\section*{Anharmonic finite-barrier correction to the overdamped Kramers rate}

\subsection*{Model and result}

A coordinate $x$ moves in a time-independent potential $V(x)$ at temperature $T$, with a constant friction coefficient $\gamma$ (force per unit velocity). We write $\epsilon = k_B T$ and $D = \epsilon/\gamma$. The motion is taken to be overdamped: inertia is omitted, and the thermal force $\zeta$ is Gaussian white noise of zero mean,
\begin{equation}
\gamma \dot x = -V'(x) + \zeta(t), \qquad
\langle \zeta(t)\zeta(t') \rangle = 2\gamma\epsilon\,\delta(t-t').
\label{eq:langevin}
\end{equation}
The probability density $P(x,t)$ and its current $\mathcal{J}(x,t)$ then obey the Smoluchowski equation,
\begin{equation}
\partial_t P = -\partial_x \mathcal{J}, \qquad
\mathcal{J} = -\frac{1}{\gamma}\left( V'P + \epsilon\,\partial_x P \right).
\label{eq:smol}
\end{equation}

The potential is smooth, with a minimum at $a$ and a maximum at $b > a$. An absorbing point $c > b$ ends each trajectory that reaches it. We require $V' < 0$ for $x < a$, $V' > 0$ for $a < x < b$ and $V' < 0$ for $b < x < c$, and we let $V$ grow at least linearly as $x \to -\infty$. The $n$th derivative of $V$ is written $V_n$, and both stationary points are nondegenerate: $V_2(a) > 0$ and $V_2(b) < 0$. The barrier height is $E_b = V(b) - V(a)$.

For $\epsilon \to 0$ at fixed potential, the escape rate is
\begin{equation}
k = k_K \left[ 1 - \epsilon A + O(\epsilon^2) \right], \qquad
k_K = \frac{\sqrt{V_2(a)\,|V_2(b)|}}{2\pi\gamma}\, e^{-E_b/\epsilon},
\label{eq:result}
\end{equation}
where $k_K$ is the overdamped Kramers rate and
\begin{equation}
A = \frac{1}{8}\left[ \frac{V_4(b)}{V_2(b)^2} - \frac{V_4(a)}{V_2(a)^2} \right]
+ \frac{5}{24}\left[ \frac{V_3(b)^2}{|V_2(b)|^3} + \frac{V_3(a)^2}{V_2(a)^3} \right].
\label{eq:A}
\end{equation}
Route 1 obtains this from the mean time to reach $c$, by expanding integrals. Route 2 obtains it from the slowest decay mode of Eq.~\eqref{eq:smol}, by matching local solutions of differential equations.

Both routes treat the well and the inverted barrier with one notation. Define
\begin{equation}
W_a(x) = V(x) - V(a), \qquad W_b(x) = V(b) - V(x).
\label{eq:W}
\end{equation}
Each function $W_s$, with $s = a$ or $b$, has a minimum of value zero at $x = s$. With $\xi = x - s$ its Taylor expansion is
\begin{equation}
W_s = \tfrac{1}{2} K_s \xi^2 + \tfrac{1}{6} L_s \xi^3 + \tfrac{1}{24} M_s \xi^4 + \dots,
\label{eq:taylor}
\end{equation}
with
\begin{equation}
\begin{aligned}
K_a &= V_2(a), & L_a &= V_3(a), & M_a &= V_4(a), \\
K_b &= |V_2(b)|, & L_b &= -V_3(b), & M_b &= -V_4(b).
\end{aligned}
\label{eq:dict}
\end{equation}
We drop the index $s$ in steps that hold for both points. A quantity is called exponentially small if it is bounded by a power of $\epsilon$ times $e^{-g/\epsilon}$ with a fixed $g > 0$. Such a quantity contributes to no order of a power series in $\epsilon$.

\subsection*{Route 1: mean first-passage time and Laplace's method}

\paragraph{Equation for the mean time.}
Let $\tau(x)$ be the mean time that a trajectory starting at $x$ needs to reach $c$. In this route the rate is defined as $k = 1/\tau(a)$. By Eq.~\eqref{eq:langevin}, the displacement $\delta x$ in a short time $\delta t$ has mean $-V'\delta t/\gamma$ and mean square $2D\,\delta t$, to first order in $\delta t$. The noise has no memory, so the mean time remaining after this step is $\tau$ evaluated at the new position:
\begin{equation}
\tau(x) = \delta t + \langle \tau(x + \delta x) \rangle .
\end{equation}
Expanding to second order in $\delta x$ and letting $\delta t \to 0$ gives
\begin{equation}
D\tau'' - \frac{V'}{\gamma}\,\tau'
= D\, e^{V/\epsilon} \left( e^{-V/\epsilon}\,\tau' \right)' = -1 .
\label{eq:backward}
\end{equation}
Absorption means $\tau(c) = 0$. On the left we place a reflecting wall, where $\tau' = 0$, and move it to $-\infty$. One integration from the wall gives $e^{-V/\epsilon}\tau'$, and a second one from $a$ to $c$ gives
\begin{equation}
\tau(a) = \frac{1}{D} \int_a^c dx \int_{-\infty}^{x} dz\;
e^{[V(x) - V(z)]/\epsilon}.
\label{eq:double}
\end{equation}
The inner integral converges because of the growth of $V$ on the left.

\paragraph{Factorisation.}
Let $m$ be the point between $a$ and $b$ at which $V(m) = V(a) + E_b/2$. The domain of Eq.~\eqref{eq:double} splits into three parts. The first is the rectangle $m \le x \le c$, $z \le m$. It contains the point $(x,z) = (b,a)$, where $V(x) - V(z)$ takes its largest value, $E_b$.

In the second part, $a \le x \le m$ and $z \le x$. There $V(x) \le V(m)$ and $V(z) \ge V(a)$, so that $V(x) - V(z) \le E_b/2$. In the third part, $m \le z \le x \le c$. If $z \le b$, then $V(z) \ge V(m)$ and $V(x) \le V(b)$, which gives the same bound. If $z > b$, the potential falls from $z$ to $x$ and the difference is not positive.

Relative to the rectangle, the second and third parts are therefore at most of order $e^{-E_b/2\epsilon}$, up to powers of $\epsilon$. On the rectangle the integrand is a product of a function of $x$ and a function of $z$. Up to exponentially small relative corrections,
\begin{equation}
\tau(a) = \frac{e^{E_b/\epsilon}}{D}\, I_a I_b, \qquad
I_a = \int_{-\infty}^{m} e^{-W_a/\epsilon}\,dx, \qquad
I_b = \int_{m}^{c} e^{-W_b/\epsilon}\,dx .
\label{eq:product}
\end{equation}

\paragraph{Expansion of each integral.}
In each integral $W$ is smooth and has a single, nondegenerate minimum inside the interval, so Laplace's method applies. Points outside a fixed neighbourhood of the minimum contribute an exponentially small amount. Inside it we substitute $\xi = u\sqrt{\epsilon/K}$, and Eq.~\eqref{eq:taylor} becomes
\begin{equation}
\frac{W}{\epsilon} = \frac{u^2}{2} + \epsilon^{1/2} g_3 u^3 + \epsilon\, g_4 u^4 + \dots, \qquad
g_3 = \frac{L}{6K^{3/2}}, \qquad g_4 = \frac{M}{24K^2}.
\end{equation}
We keep the Gaussian factor and expand the rest:
\begin{equation}
e^{-W/\epsilon} = e^{-u^2/2} \left[ 1 - \epsilon^{1/2} g_3 u^3
+ \epsilon \left( \tfrac{1}{2} g_3^2 u^6 - g_4 u^4 \right) + \dots \right].
\label{eq:integrand}
\end{equation}
The square of the cubic term thus enters at the same order as the quartic term. Extending each term to the whole $u$ axis makes another exponentially small change. The coefficient of $\epsilon^{n/2}$ has the parity of $n$ as a function of $u$, so the half-integer powers integrate to zero and the remainder after the order $\epsilon$ is $O(\epsilon^2)$.

For the normalised weight $e^{-u^2/2}/\sqrt{2\pi}$, integration by parts gives $\langle u^{n+1} \rangle = n \langle u^{n-1} \rangle$. Hence $\langle u^4 \rangle = 3$ and $\langle u^6 \rangle = 15$, and the term of order $\epsilon$ averages to $\tfrac{15}{2} g_3^2 - 3 g_4$. In terms of the derivatives,
\begin{equation}
I_s = \sqrt{\frac{2\pi\epsilon}{K_s}}
\left[ 1 + \epsilon \left( \frac{5L_s^2}{24K_s^3} - \frac{M_s}{8K_s^2} \right) + O(\epsilon^2) \right].
\label{eq:laplace}
\end{equation}

\paragraph{The rate.}
We insert Eq.~\eqref{eq:laplace} into Eq.~\eqref{eq:product} and take the reciprocal. The prefactor contains $D/(2\pi\epsilon) = 1/(2\pi\gamma)$, and inverting the brackets reverses the sign of their first-order terms:
\begin{equation}
\frac{1}{\tau(a)} = \frac{\sqrt{K_a K_b}}{2\pi\gamma}\, e^{-E_b/\epsilon}
\left[ 1 - \epsilon \sum_{s=a,b} \left( \frac{5L_s^2}{24K_s^3} - \frac{M_s}{8K_s^2} \right) + O(\epsilon^2) \right].
\label{eq:route1}
\end{equation}
By Eq.~\eqref{eq:dict}, the sign of $L_b$ disappears on squaring, while $M_b = -V_4(b)$ makes the two fourth derivatives enter with opposite signs. The sum is the coefficient $A$ of Eq.~\eqref{eq:A}, which establishes Eq.~\eqref{eq:result}.

\subsection*{Route 2: slowest eigenvalue by matched local solutions}

\paragraph{The eigenvalue problem.}
In this route the rate is the lowest eigenvalue $\lambda$ of Eq.~\eqref{eq:smol} with absorption at $c$. We write the corresponding mode as
\begin{equation}
P = e^{-\lambda t}\, e^{-V/\epsilon} f(x), \qquad
\mathcal{J} = e^{-\lambda t} J(x),
\end{equation}
so that $f$ is the ratio of the density to the Boltzmann factor. The definition of the current and the continuity equation become the pair
\begin{equation}
J = -D\, e^{-V/\epsilon} f', \qquad
J' = \lambda\, e^{-V/\epsilon} f,
\label{eq:pair}
\end{equation}
with $f(c) = 0$ and $J(-\infty) = 0$. Eliminating $J$, or else $f$, gives
\begin{equation}
\epsilon f'' - V' f' + \gamma\lambda f = 0, \qquad
\epsilon J'' + V' J' + \gamma\lambda J = 0 .
\label{eq:second}
\end{equation}
The current therefore obeys the same equation as $f$, in the inverted potential.

We look for a mode with exponentially small $\lambda$. We drop the term in $\lambda$ from the equation for $f$ around the barrier and from the equation for $J$ around the well, and check this on the solution below. Both equations then take the form
\begin{equation}
\epsilon F'' + W' F' = 0,
\label{eq:layer}
\end{equation}
with $W = W_b$ for $f$ and $W = W_a$ for $J$. The slope of a nonconstant solution is peaked at the minimum of $W$, so the solution is a step between two plateaus. Thus $f$ falls at $b$ from a plateau, which we normalise to 1, to the value 0 required by absorption. The current rises at $a$ from 0 to a plateau $j$. If $F_s$ is the solution of Eq.~\eqref{eq:layer} that rises from 0 to 1 at $s$, then
\begin{equation}
f = 1 - F_b, \qquad J = j F_a .
\label{eq:steps}
\end{equation}

\paragraph{Mapping onto the harmonic step.}
Let $\Phi(u) = \tfrac{1}{2}[1 + \mathrm{erf}(u/\sqrt{2})]$. For a parabola $W = K\xi^2/2$, substitution shows that the step is $\Phi(\xi\sqrt{K/\epsilon})$. For a general $W$ we keep this shape and deform its argument, with an unknown increasing function $y(x)$:
\begin{equation}
F = \Phi\!\left( \frac{y(x)}{\sqrt{\epsilon}} \right), \qquad
F' = \frac{y'\, e^{-y^2/2\epsilon}}{\sqrt{2\pi\epsilon}} .
\end{equation}
Then $F''/F' = y''/y' - y y'/\epsilon$, and Eq.~\eqref{eq:layer} turns into
\begin{equation}
y y' = W' + \epsilon\, \frac{y''}{y'} .
\label{eq:map}
\end{equation}
This equation states that the logarithmic derivative of $y' \exp[(W - y^2/2)/\epsilon]$ vanishes. That expression is therefore a constant $C_s$, which we evaluate at $x = s$, where $W = 0$:
\begin{equation}
F_s' = \frac{C_s\, e^{-W_s/\epsilon}}{\sqrt{2\pi\epsilon}}, \qquad
C_s = y'(s)\, e^{-y(s)^2/2\epsilon}.
\label{eq:tail}
\end{equation}
The amplitude of the tails of each step is thus fixed by the value and slope of $y$ at one point.

\paragraph{Solving for the map.}
Near $s$ we set $y = y_0 + \epsilon y_1 + O(\epsilon^2)$, with smooth coefficient functions and $y_0' > 0$. At order zero, Eq.~\eqref{eq:map} reads $y_0 y_0' = W'$. Since $W'(s) = 0$ and $y_0'(s) > 0$, we have $y_0(s) = 0$, and so $y_0^2 = 2W$. Write
\begin{equation}
y_0 = \sqrt{K}\, \xi \left( 1 + p\xi + q\xi^2 + \dots \right).
\end{equation}
Squaring and comparing with Eq.~\eqref{eq:taylor} gives $2p = \tfrac{1}{3} L/K$ and $p^2 + 2q = \tfrac{1}{12} M/K$, that is,
\begin{equation}
p = \frac{L}{6K}, \qquad q = \frac{M}{24K} - \frac{p^2}{2}.
\label{eq:pq}
\end{equation}

At order $\epsilon$, Eq.~\eqref{eq:map} reads $(y_0 y_1)' = y_0''/y_0'$, so $y_0 y_1$ equals $\ln y_0'$ plus a constant. For $y_1$ to stay finite at $s$, where $y_0$ vanishes, the product must vanish there. This regularity condition fixes the constant:
\begin{equation}
y_0 y_1 = \ln \frac{y_0'}{\sqrt{K}}
= \ln \left( 1 + 2p\xi + 3q\xi^2 + \dots \right)
= 2p\xi + (3q - 2p^2)\,\xi^2 + \dots
\end{equation}
Division by $y_0$ gives
\begin{equation}
y_1 = \frac{1}{\sqrt{K}} \left[ 2p + (3q - 4p^2)\,\xi + \dots \right].
\end{equation}
The two factors of $C_s$ in Eq.~\eqref{eq:tail} are now known to first order:
\begin{equation}
y'(s) = \sqrt{K} \left[ 1 + \epsilon\, \frac{3q - 4p^2}{K} + O(\epsilon^2) \right], \qquad
e^{-y(s)^2/2\epsilon} = 1 - \epsilon\, \frac{2p^2}{K} + O(\epsilon^2).
\end{equation}
Their product has the relative correction $\epsilon(3q - 6p^2)/K$. By Eq.~\eqref{eq:pq}, $3q - 6p^2 = \tfrac{1}{8} M/K - \tfrac{15}{2}p^2$, and therefore
\begin{equation}
C_s = \sqrt{K_s} \left[ 1 + \epsilon \left( \frac{M_s}{8K_s^2} - \frac{5L_s^2}{24K_s^3} \right) + O(\epsilon^2) \right].
\label{eq:C}
\end{equation}

\paragraph{Matching.}
The unknowns $j$ and $\lambda$ follow from imposing both members of Eq.~\eqref{eq:pair} at a fixed point strictly between $a$ and $b$. There $f = 1$ and $J = j$ up to exponentially small terms, while the slopes $f' = -F_b'$ and $J' = jF_a'$ are the tails given by Eq.~\eqref{eq:tail}. The two conditions are
\begin{equation}
j = D\, e^{-V/\epsilon}\, \frac{C_b\, e^{-[V(b) - V]/\epsilon}}{\sqrt{2\pi\epsilon}}, \qquad
j\, \frac{C_a\, e^{-[V - V(a)]/\epsilon}}{\sqrt{2\pi\epsilon}} = \lambda\, e^{-V/\epsilon}.
\end{equation}
The function $V(x)$ cancels from each, so the choice of matching point does not matter. Eliminating $j$ gives
\begin{equation}
\lambda = \frac{C_a C_b}{2\pi\gamma}\, e^{-E_b/\epsilon}.
\label{eq:lambda}
\end{equation}
By Eqs.~\eqref{eq:C} and \eqref{eq:dict}, $C_a C_b = \sqrt{V_2(a)|V_2(b)|}\,[1 - \epsilon A + O(\epsilon^2)]$. This is again Eq.~\eqref{eq:result}, with the coefficient of Eq.~\eqref{eq:A}.

\paragraph{Consistency.}
The eigenvalue in Eq.~\eqref{eq:lambda} is exponentially small, as supposed. Between $a$ and $b$, and up to powers of $\epsilon$, the dropped term $\gamma\lambda f$ is smaller than the retained terms by the factor $e^{-[V(x) - V(a)]/\epsilon}$. The dropped term $\gamma\lambda J$ is smaller by $e^{-[V(b) - V(x)]/\epsilon}$. The barrier solution thus holds down to any fixed distance from $a$, and the well solution holds up to any fixed distance from $b$, so their ranges overlap at the matching point. The function $f$ has no node to the left of $c$, and Sturm's oscillation theorem identifies the mode as the lowest one.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use one coordinate, a static potential, constant friction, white noise and no inertia. Both need a smooth potential with nonzero curvature at $a$ and $b$, and both take $\epsilon \to 0$ with that potential fixed. The dimensionless quantities that appear at first order, and are treated as small, are $\epsilon L_s^2/K_s^3$ and $\epsilon M_s/K_s^2$ at each of the two points. Both routes also drop exponentially small terms, and for fixed $c > b$ the position of $c$ then does not appear in the result.

\paragraph{Route 1.}
The rate is the reciprocal of a mean time, so this route needs no premise about the spectrum or about an exponential decay of the population. It needs a starting point. Any fixed start between $a$ and $m$ gives the same series, because the change lies in the part of the domain that was shown to be exponentially small. The remainder is controlled by the bounds on that part and by Laplace's method.

The premise $c > b$ enters when the odd term of Eq.~\eqref{eq:integrand} is integrated over the whole axis. For $c = b$ the barrier integral covers the half-axis $u < 0$, and since $\int_{-\infty}^{0} u^3 e^{-u^2/2}\,du = -2$, it becomes
\begin{equation}
I_b = \frac{1}{2} \sqrt{\frac{2\pi\epsilon}{K_b}}
\left[ 1 + \frac{2L_b}{3} \sqrt{\frac{\epsilon}{2\pi K_b^3}} + O(\epsilon) \right].
\end{equation}
The rate of first arrival at the barrier top is thus $2k_K$ at leading order, with a correction of order $\epsilon^{1/2}$ when $V_3(b) \ne 0$.

\paragraph{Route 2.}
The rate is a decay constant, so this route needs no starting point. It assumes an isolated lowest eigenvalue, whose mode then governs the population at late times. It also assumes that $\lambda$ is exponentially small and that $y$ has an expansion in whole powers of $\epsilon$ with smooth coefficients. The smallness of the dropped terms was checked on the constructed solution, which makes this a formal asymptotic derivation. Its numerical coefficients come from regularity at $a$ and $b$, and it uses neither Eq.~\eqref{eq:double} nor the Gaussian moments.

\paragraph{Relation between the two rates.}
Each step $F_s$ rises by 1, so integrating Eq.~\eqref{eq:tail} across it gives $C_s I_s = \sqrt{2\pi\epsilon}$ up to exponentially small terms. Equations~\eqref{eq:product} and \eqref{eq:lambda} then give $\lambda\,\tau(a) = 1$ to every order in $\epsilon$. Under the premises of both routes, the two definitions of the rate share one asymptotic series.

\subsection*{Quartic and cubic wells}

For the quartic double well $V = E_b (x^2/\ell^2 - 1)^2$ we take $a = -\ell$, $b = 0$ and $c = \ell$, so that $k$ is the one-way rate from left to right. In units of $E_b/\ell^n$, the derivatives $(V_2, V_3, V_4)$ are $(8, -24, 24)$ at the well and $(-4, 0, 24)$ at the barrier. Equation~\eqref{eq:A} gives $A E_b = \tfrac{9}{64} + \tfrac{15}{64}$, and to first order
\begin{equation}
\frac{k}{k_K} = 1 - \frac{3}{8}\,\frac{k_B T}{E_b} \qquad \text{(quartic double well)}.
\end{equation}

For the cubic well $V = (E_b/4)(3x/\ell - x^3/\ell^3)$ we have $a = -\ell$ and $b = \ell$, with any fixed $c > \ell$. In the same units, $|V_2| = \tfrac{3}{2}$, $V_3 = -\tfrac{3}{2}$ and $V_4 = 0$ at both points. Each point contributes $\tfrac{5}{24} \cdot \tfrac{2}{3}$ to $A E_b$, and to first order
\begin{equation}
\frac{k}{k_K} = 1 - \frac{5}{18}\,\frac{k_B T}{E_b} \qquad \text{(cubic well)}.
\label{eq:cubic}
\end{equation}

\subsection*{Slip of an AFM tip on NaCl(001) near the instability}

We model the apex of an atomic force microscope (AFM) tip as one overdamped coordinate along a cube axis of the surface. It feels a sinusoidal corrugation of period $d$ and amplitude $U_0$, and a spring of stiffness $\kappa$ ties it to a support held at $X$. With $\theta = 2\pi x/d$ and $\Theta = 2\pi X/d$, this Prandtl--Tomlinson potential is
\begin{equation}
V = U_0 \left[ -\cos\theta + \frac{(\theta - \Theta)^2}{2\eta} \right], \qquad
\eta = \frac{4\pi^2 U_0}{\kappa d^2}.
\end{equation}
Its stationary points solve $\theta + \eta \sin\theta = \Theta$. The second, third and fourth derivatives of $V/U_0$ with respect to $\theta$ are $w = \cos\theta + 1/\eta$, $-\sin\theta$ and $-\cos\theta$. The factors $2\pi/d$ cancel in Eq.~\eqref{eq:A}, which becomes
\begin{equation}
A U_0 = \frac{1}{8} \left[ \frac{\cos\theta_a}{w_a^2} - \frac{\cos\theta_b}{w_b^2} \right]
+ \frac{5}{24} \left[ \frac{\sin^2\theta_a}{w_a^3} + \frac{\sin^2\theta_b}{|w_b|^3} \right].
\label{eq:tip}
\end{equation}

For $\eta > 1$ the well and the barrier merge when $w = 0$. This instability lies at $\theta_* = \arccos(-1/\eta)$ and $\Theta_* = \theta_* + \sqrt{\eta^2 - 1}$. Let $\Delta = (\Theta_* - \Theta)\,d/(2\pi)$ be the distance of the support from the instability, and put $\phi = \theta - \theta_*$ and $\sigma = \sin\theta_*$. Then
\begin{equation}
\frac{V}{U_0} = \text{const} + \frac{\Theta_* - \Theta}{\eta}\,\phi - \frac{\sigma}{6}\,\phi^3 + O(\phi^4).
\end{equation}
To leading order in $\Delta$, the well and the barrier lie at $\phi = -\phi_0$ and $\phi = \phi_0$, with
\begin{equation}
\phi_0 = \sqrt{\frac{2(\Theta_* - \Theta)}{\eta\sigma}}, \qquad
|w_{a,b}| = \sigma\phi_0, \qquad
E_b = \tfrac{2}{3}\, U_0\, \sigma \phi_0^3 .
\end{equation}
The second term of Eq.~\eqref{eq:tip} grows as $5/(12\sigma\phi_0^3)$, while the first grows at most as $\phi_0^{-2}$. Hence $A E_b \to 5/18$ as $\Delta \to 0$, which is the cubic value of Eq.~\eqref{eq:cubic}. The correction $\epsilon A$ grows as $\Delta^{-3/2}$, so the premise that it is small restricts $\Delta$ to values with $E_b \gg \epsilon$.

For $d$ we take the lattice constant of NaCl, 5.64 \AA{} (compiled value, Wikipedia), and the temperature is 300 K. We assume an amplitude $U_0$ of 0.5 eV, a stiffness $\kappa$ of 2.5 N/m and a friction coefficient $\gamma$ of 10⁻⁵ kg/s, so the following numbers belong to the model. The parameter $\eta$ is 3.98, and the instability is reached at a support position of 5.09 \AA.

The last two columns of the table are computed from the full potential, with $c$ at the next minimum. They use a uniform grid with 30 steps from $a$ to $c$ and 10 further steps to the left of $a$, ending at a reflecting wall. Equation~\eqref{eq:double} becomes a double sum, with $z$ on the nodes and $x$ on the midpoints. Equation~\eqref{eq:pair} becomes a tridiagonal eigenvalue problem, with $f$ on the nodes and $J$ on the midpoints.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\Delta$ (\AA) & $E_b/\epsilon$ & $A E_b$ & $k_K$ (s$^{-1}$) & $1 - \epsilon A$ & $1/[k_K \tau(a)]$ & $\lambda/k_K$ \\
\hline
0.8 & 3.99 & 0.285 & 1810 & 0.928 & 0.905 & 0.919 \\
1.1 & 6.46 & 0.293 & 173 & 0.955 & 0.945 & 0.947 \\
1.4 & 9.33 & 0.306 & 10.8 & 0.967 & 0.963 & 0.964 \\
\hline
\end{tabular}
\end{center}

As $\Delta$ decreases through these values, $A E_b$ falls towards the cubic limit of 0.278. The two numerical rates approach each other as the barrier rises. In each row both lie below $k_K$, and the factor $1 - \epsilon A$ removes more than half of the difference between $k_K$ and either of them.

The first-order factor $1 - \epsilon A$ is compared in the figure with its cubic limit, Eq.~\eqref{eq:cubic}, and with the numerical rates of the table, as a function of $\Delta$ at $T$ = 300 K, $U_0$ = 0.5 eV and $\eta$ = 3.98. The two curves stay close together and fall further below the Kramers value as the instability is approached. The numerical rates lie below both curves and come closer to $1 - \epsilon A$ as $\Delta$, and with it the barrier, increases.

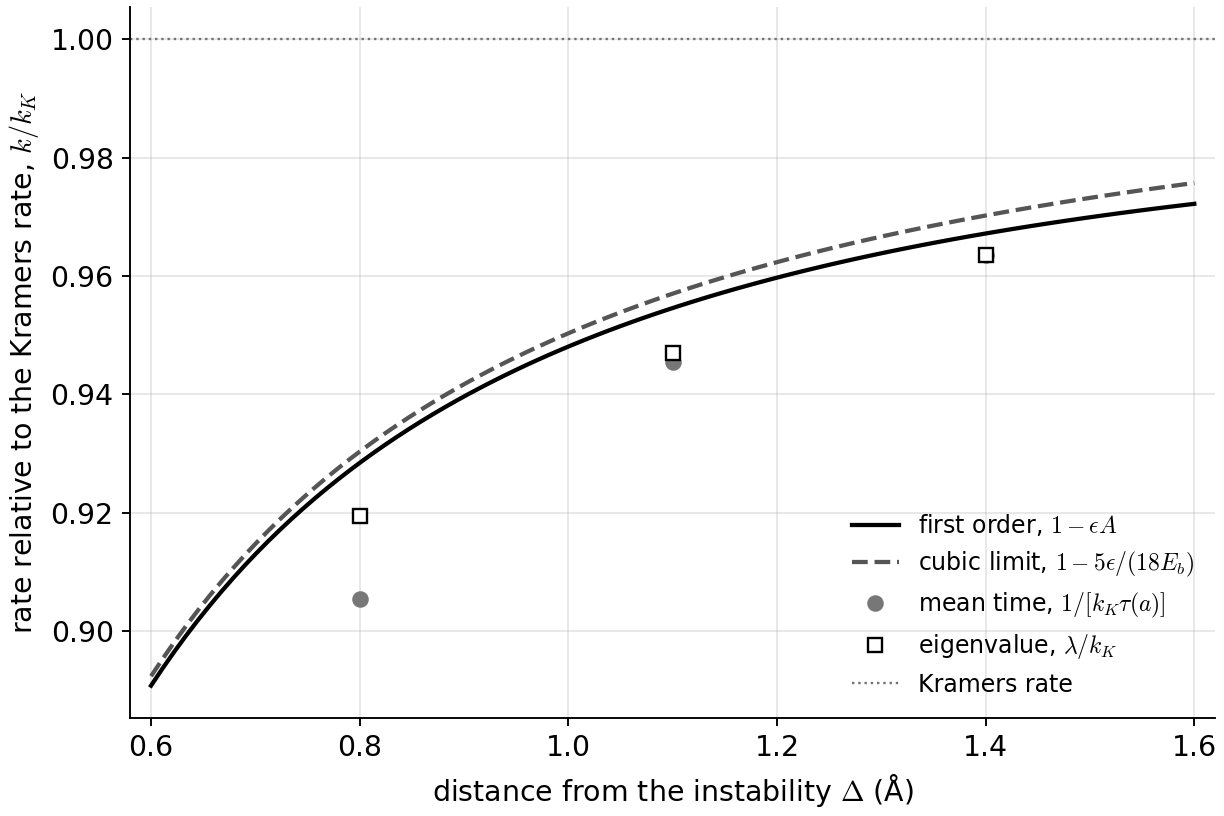

